# Choosing a bond that tolerates changes in coupling

Suppose a polarizable bond must respond almost equally when its covalent energy $V_2$, the coupling between its two atoms, varies slightly. In a two-level model of isolated bonds, the criterion is the slope at the black dots in panel (c). The light-blue ZnSe curve is nearly level there, making ZnSe the choice among the three. Between $V_2=0.10$ and $0.20$ hartree, Ge loses half its polarizability and GaAs about 30%, whereas ZnSe gains roughly a quarter, most of it before the dotted line. The price is the height of its dot: less than half that of Ge.

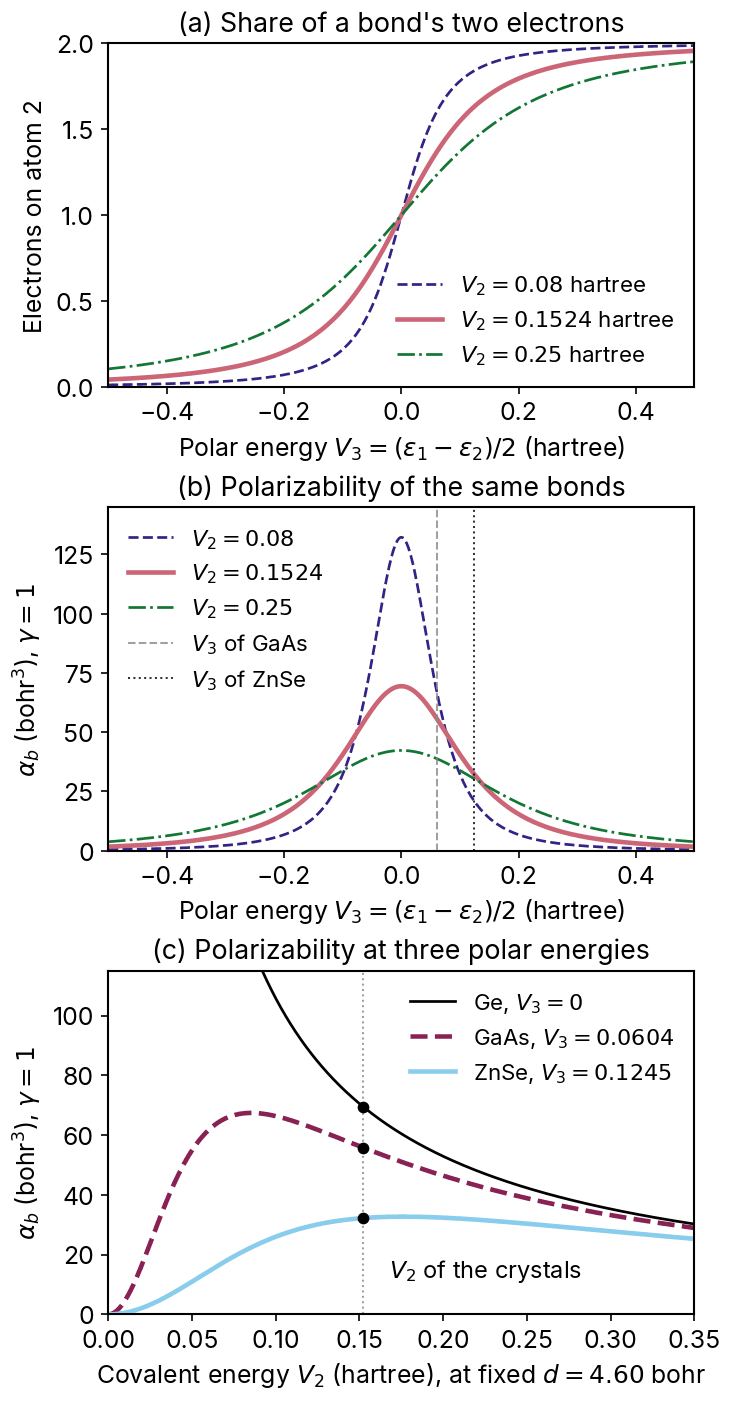

**Figure 1. Charge sharing and polarizability of a bond.** (a) Electrons on atom 2 against polar energy $V_3$, half the difference between the hybrid energies $\varepsilon_1$ and $\varepsilon_2$. (b) Polarizability $\alpha_b$ along the bond, proportional to the slope in (a). (c) $\alpha_b$ against $V_2$ at fixed bond length $d$; dots mark the model crystals. The dipole scale factor $\gamma$ is 1.

## Setting the coupling

Panel (a) shows why the weakest coupling is not always best. The dark-blue curve is steepest at $V_3=0$, but it also saturates first: once the electrons sit on atom 2, a field can move little more charge. At the ZnSe line in panel (b), the dark-blue curve has therefore dropped from first place to last.

For a fixed nonzero $V_3$, the best compromise is $V_2=\sqrt2\,|V_3|$, where $\alpha_b$ is largest and also insensitive to small changes in $V_2$. A GaAs-like bond would need weaker coupling to reach its maximum; a ZnSe-like bond needs slightly stronger coupling.

Coupling between neighbouring bonds, omitted here, raises the calculated susceptibility 2.1-fold in Ge and 1.7-fold in ZnSe. The order of the three crystals survives, but the tolerance found for ZnSe applies to the isolated-bond model.